# How a liquid-metal vortex almost escapes magnetic braking

Liquid metal fills a gap of height $H$ between insulating, no-slip walls, with a uniform field $B$ across the gap. A square array of counter-rotating vortices, their axes along the field, decays freely. The maps show a vertical slice between neighbouring axes P and Q, from a linear model that neglects inertia and the field of the induced currents. Colour gives the horizontal force per charge.

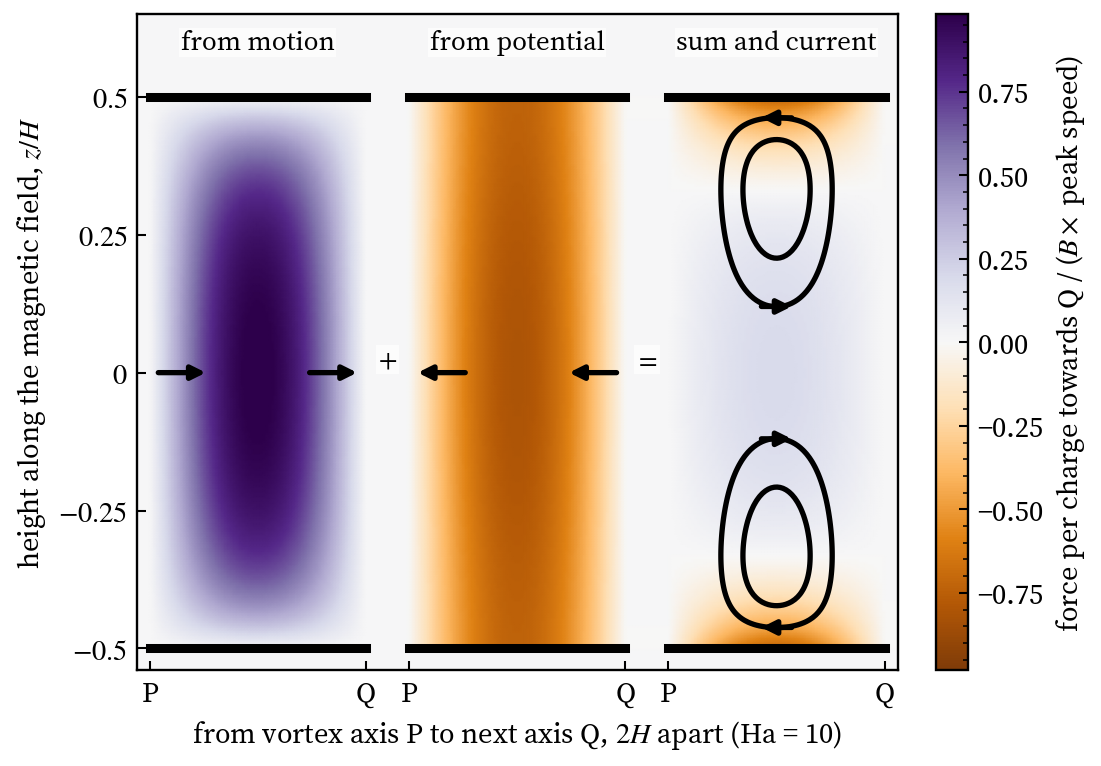

## Two forces that nearly cancel

**1. Follow the left and middle panels from mid-height to a wall. Which force disappears?**

The motional one. It is proportional to the local velocity, which no-slip takes to zero. The electrostatic force hardly fades. Motion exerts no force along the field, so any potential difference between heights drives a vertical current that largely evens it out. In vortices this wide, the levelling spans the gap, and the insulating walls drain no charge. The wall liquid therefore feels a force set up by the moving core.

**2. Why must the right panel contain both colours?**

No charge can leave through the walls, so the net current into Q's column is zero. Its four neighbours are equivalent, so the height-summed current from each must also vanish. What flows towards Q in the core returns near the walls. Find the height where the colour fades to white: there the loops run vertically, carrying charge between the two regions.

## What the leftover does

**3. Can the wall colour predict the core colour?**

Call the summed force midway between P and Q $-w$ at the wall and $+c$ in the core. The change between them, $c+w$, decays over a layer of thickness about $H/\mathrm{Ha}$, where the Hartmann number Ha measures magnetic against viscous forces. Zero total over the height requires

$$c \approx \frac{2}{\mathrm{Ha}}(c+w).$$

For $\mathrm{Ha}=10$ this gives $c\approx w/4$. Read $w$ from the colour bar, divide by four, and compare with the pale patch at mid-height.

**4. The current brakes the core. Does the Lorentz force remove the vortex's momentum?**

No. Force follows horizontal current, so the reversed arrows near the walls mean that the liquid there is pushed forward. Summed over height, the two contributions cancel. The current only hands momentum from the core to the layers, where wall shear takes most of it out; viscous exchange between neighbouring vortices removes the rest.

**5. Double $B$. How much faster does the current brake the core?**

For a given force per charge relative to $B$ times the speed, the braking rate grows as $B^2$: one factor from the current, one from the force on it. But Ha doubles too, so the layers become half as thick and draw about half the relative leftover $c$ from the core. The product grows only as $B$. At large Ha, doubling the field roughly doubles the braking rate instead of quadrupling it.